Rayleigh scatter into a lens cone: one dipole, two polarisations, one ray

Lecturer: A collimated beam crosses a path L of glass, and irregularities in the glass scatter a part of it. For unpolarised light, the fraction of the beam power that is scattered into a forward cone of half-angle t is

αL G(t), with G(t) = 1/2 − (3 cos t + cos³t)/8.

For small t, in radians, G tends to 3t²/8. I can get G(t) from one dipole, two polarisations and one outgoing ray.

Student: First I want to know what the symbols promise. What is α, and where is t measured?

Lecturer: α is the scattered power per unit path, divided by the power in the beam. The angle t is measured inside the glass, and the cone's axis is the direction of the beam. There are four more premises. The irregularities are much smaller than the wavelength in the glass. Their polarisability is isotropic. Absorption and surface reflections are left out. The path is thin, which means that we work to first order in αL.

Student: And the numbers?

Lecturer: The setting is a stack of lens blanks for 193 nm with a total path of 0.5 m. I use a model glass in place of fused silica, with an assumed α of 0.1 per metre at that wavelength. The cone half-angle is assumed to be 20°. So αL = 0.0500, and every fraction we compute belongs to this model glass.

Student: Then build the model. Why a dipole?

Lecturer: An irregularity much smaller than the wavelength sees a uniform field. With an isotropic polarisability, its induced dipole points along that field. Let e be the unit polarisation vector and n the direction of observation. The far-field power per solid angle of a dipole is proportional to 1 − |n·e|².

Student: Proportional is not enough. I need a fraction.

Lecturer: Integrate over the sphere. The average of |n·e|² over all directions is 1/3, so the integral is 4π(1 − 1/3) = 8π/3. The fraction of the scattered power per unit solid angle is therefore

p(n) = (3/8π)(1 − |n·e|²).

Now choose one outgoing ray at angle θ₀ from the beam. The beam and the ray span a plane. Unpolarised light is an equal mixture, without interference, of two polarisations: one perpendicular to that plane and one in it.

For the perpendicular one, n·e = 0, and the factor is 1.
For the one in the plane, |n·e| = sin θ₀, and the factor is cos²θ₀.

The mean factor is (1 + cos²θ₀)/2.

Student: A cone holds a continuum of rays. How can one ray stand for all of them?

Lecturer: It carries the whole solid angle of the cone, and I choose θ₀ to suit. Write u = cos t and μ = cos θ. An element of solid angle is dμ dφ, so the cone has the solid angle Ω = 2π(1 − u), and μ is spread evenly between u and 1. The unpolarised pattern contains a constant and μ², nothing else. One ray reproduces the cone if its μ² equals the average of μ² over the cone:

cos²θ₀ = (1/(1 − u)) ∫ μ² dμ from u to 1 = (1 + u + u²)/3.

Student: That uses an integral to choose the ray. Isn't the answer smuggled in?

Lecturer: One moment of the cone goes in, and it is a property of geometry. The dipole supplies the factors 1 and cos²θ₀. Put them together:

G = Ω × (3/8π) × (1 + cos²θ₀)/2
  = (3/8)(1 − u)[1 + (1 + u + u²)/3]
  = (1 − u)(4 + u + u²)/8.

Multiply out the brackets: (1 − u)(4 + u + u²) = 4 − 3u − u³. Hence

G = 1/2 − (3u + u³)/8.

With u = cos t, this is the general statement, for every t between 0 and π.

Student: Show me the model with numbers.

Lecturer: For t = 20°:

cone solid angle Ω: 0.3789 sr
angle θ₀ of the ray: 14.07°
share for the perpendicular polarisation: 0.04523
share for the polarisation in the plane: 0.04256
mean of the two: 0.04389

The closed formula gives G = 0.04389. Multiplied by αL, the accepted fraction is 0.219 % of the beam power.

Student: Now I can push. Your two polarisations have different shares. So a polarised beam must give a different answer from an unpolarised one.

Lecturer: For that one ray it does if the light is polarised in the ray's plane or perpendicular to it. Add a second ray at the same θ₀, with its azimuth turned by a right angle, and give each ray half of Ω. Let the first ray lie in the xz plane and the second in the yz plane, with the beam along z. For light polarised along x, the first ray has the factor cos²θ₀ and the second has 1. For light polarised along y, the two factors change places. The sum is 1 + cos²θ₀ both times.

Student: What about a polarisation at some angle between x and y, or a circular one?

Lecturer: Write the factor as a quadratic form in e. The first ray has the matrix diag(cos²θ₀, 1), and the second has diag(1, cos²θ₀). Their sum is (1 + cos²θ₀) times the unit matrix. Every normalised e, real or complex, then gives 1 + cos²θ₀.

Student: That is your two-ray model. Does the full cone agree?

Lecturer: Take light along x. At azimuth φ the factor is 1 − (1 − μ²)cos²φ. Integrate φ around the circle:

2π − π(1 − μ²) = π(1 + μ²).

Light along y gives the same. The cross term between x and y contains cos φ sin φ and integrates to zero. So the full cone also has a multiple of the unit matrix, and

G = (3/8) ∫ (1 + μ²) dμ from u to 1 = 1/2 − (3u + u³)/8.

For a round cone centred on the beam, the result holds for any polarisation.

Student: Then "unpolarised" is an idle word in the statement.

Lecturer: It is idle for that geometry. Tilt the beam by an angle β against the cone's axis, and it does some work. Let z now be the axis of the cone. A dipole perpendicular to z has the share G. A dipole along z has the factor 1 − μ² and the share

Z = (3/4) ∫ (1 − μ²) dμ from u to 1 = (1 − u)²(2 + u)/4.

By the symmetry of the cone there are no cross terms between x, y and z. A beam tilted in the xz plane and polarised along y still has the share G. A beam polarised in the xz plane has a dipole with the component cos β along x and sin β along z, up to signs. Its share is G cos²β + Z sin²β.

Student: And for the unpolarised beam, the mean of those two?

Lecturer: Yes. Since G − Z = (3/8)u(1 − u²), the mean is

G − (3/16) u(1 − u²) sin²β.

Take an assumed tilt of 15° in the glass. The y-polarised beam has the share 0.04389, the other polarisation has 0.04113, and the unpolarised beam has 0.04251. Here L is the path measured along the tilted beam. With β = 0 all three are equal, and we are back at the first statement.

Student: Back to β = 0, then. Why not multiply αL by the cone's share of the full sphere? That would be simpler.

Lecturer: It would describe isotropic scatter. The cone's share of the sphere is (1 − u)/2. Divide G by it:

G / [(1 − u)/2] = (4 + u + u²)/4.

For a narrow cone u tends to 1, and the ratio tends to 3/2. At our half-angle the ratio is 1.456. For the forward hemisphere u = 0, and the ratio is 1: half of the dipole's power goes forward.

Student: The limit 3t²/8 then follows from the same factors?

Lecturer: Yes. For small t, 1 − u tends to t²/2 and 4 + u + u² tends to 6. Their product divided by 8 is 3t²/8. The next term comes from cos³t = (3 cos t + cos 3t)/4, which turns G into

G = 1/2 − (15 cos t + cos 3t)/32 = 3t²/8 − t⁴/8 + …

Student: The minus sign says that the short formula is too large near t = 0. Can it cross over at a larger angle?

Lecturer: No. Differentiate G:

dG/dt = (3/8) sin t (1 + cos²t).

For t > 0 we have sin t < t, and 1 + cos²t is at most 2. So dG/dt < 3t/4 for 0 < t ≤ π. The right-hand side is the derivative of 3t²/8, and both functions start from zero. Hence G < 3t²/8 throughout that range. Here are three assumed half-angles, ours in the middle:

t = 10°: G = 0.01131, 3t²/8 = 0.01142
t = 20°: G = 0.04389, 3t²/8 = 0.04569
t = 40°: G = 0.1565, 3t²/8 = 0.1828

From the middle line to the last, t doubles. The short formula grows by a factor of 4, and G grows by a factor of 3.57.

The cone half-angle t runs from zero to a right angle in the plot, with the beam along the cone's axis, and the curves show G, the short formula 3t²/8 and the isotropic share (1 − cos t)/2. The short formula stays close to G for narrow cones and then climbs away above it. The isotropic share lies below G and meets it again at the forward hemisphere.

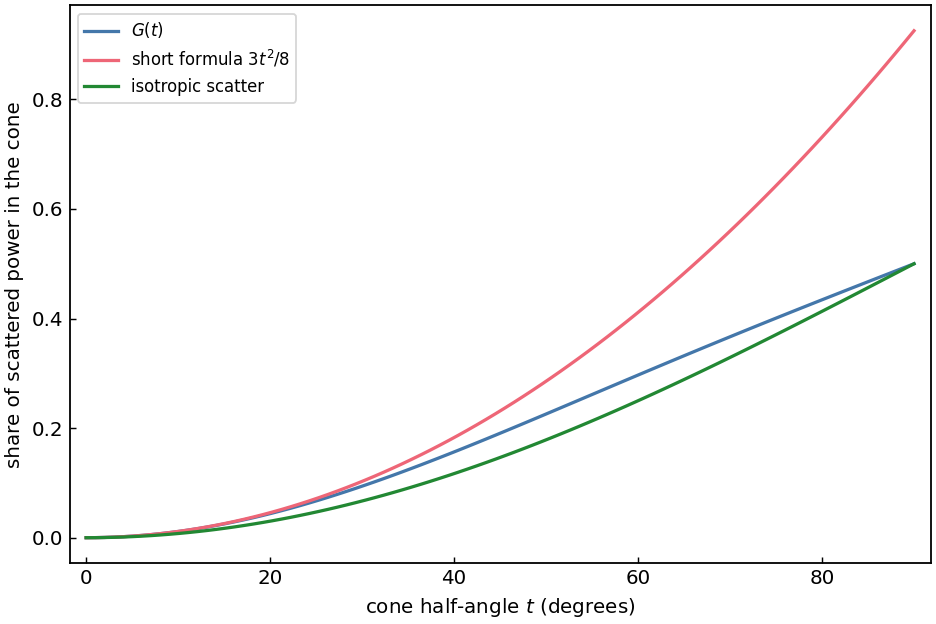

Student: You have one dipole. A lens blank has many irregularities, and their waves interfere. Why may I add powers?

Lecturer: We need a premise about the glass. Take the mean polarisability as part of the uniform glass, and let each irregularity be a deviation from that mean. In the model all deviations have the same size, and their signs are independent and equally likely to be plus or minus. Two of them, with signs s₁ and s₂ and a phase difference δ at the observer, give the power

|s₁ + s₂ exp(iδ)|² = 2 + 2 s₁s₂ cos δ

in units of the power from one. There are four sign combinations. Two have s₁s₂ = 1 and two have s₁s₂ = −1, so the average is 2.

Student: For any δ?

Lecturer: For any δ, and so for the forward direction as well. With N irregularities every pair term averages to zero in the same way, and the mean power is N times that of one.

Student: Now connect N to α.

Lecturer: Let the beam have the power P and the area S. An irregularity with scattering cross-section σ scatters σP/S. With ρ irregularities per volume there are N = ρSL of them. To first order each one sees the same irradiance, so the scattered fraction is

Nσ/S = ρσL = αL, with α = ρσ.

All of them share the dipole's angular pattern. The cone accepts αL G(t), as stated.

Student: "To first order" is where I get suspicious. The beam weakens on its way, and scattered light can be scattered again. Does the thin-path formula survive your 0.5 m?

Lecturer: Let us follow the light that is scattered once, in a plane slab wide enough for all of the light in the cone to leave through the exit face. The beam reaches the depth z with the factor exp(−αz). Light scattered there at an angle θ travels the further distance (L − z)/cos θ, and it escapes a second scattering with the factor exp[−α(L − z)/cos θ]. The two factors together contain the total path

z + (L − z)/cos θ.

For t below π/2, this path lies between L and L/cos t.

Student: So you can bound the answer without doing the depth integral.

Lecturer: Yes. Compare with the unscattered beam at the exit, which has the factor exp(−αL). The ratio R of once-scattered light in the cone to that beam obeys

αL G exp[−αL(1/cos t − 1)] ≤ R ≤ αL G.

In our model the lower bound is 0.21877 % and the upper bound is 0.21947 %. The integral over depth and angle gives R = 0.21930 %.

Student: So relative to the light that gets through unscattered, the thin-path formula is an upper bound for single scatter.

Lecturer: Yes, and relative to the incident beam too, because exp(−αL) is below 1. The once-scattered light in the cone is 0.2086 % of the incident power. Light scattered twice or more is not in R.

Student: Let me put the comparison in my own words. One dipole and one ray at θ₀ give G for unpolarised light. A second ray at a right angle in azimuth extends that to every polarisation. Neither is an approximation to the cone integral, because the ray has the cone's solid angle and its average of cos²θ.

Lecturer: That is the whole argument. The model and the cone integral give the same polynomial in cos t, and the glass enters through αL.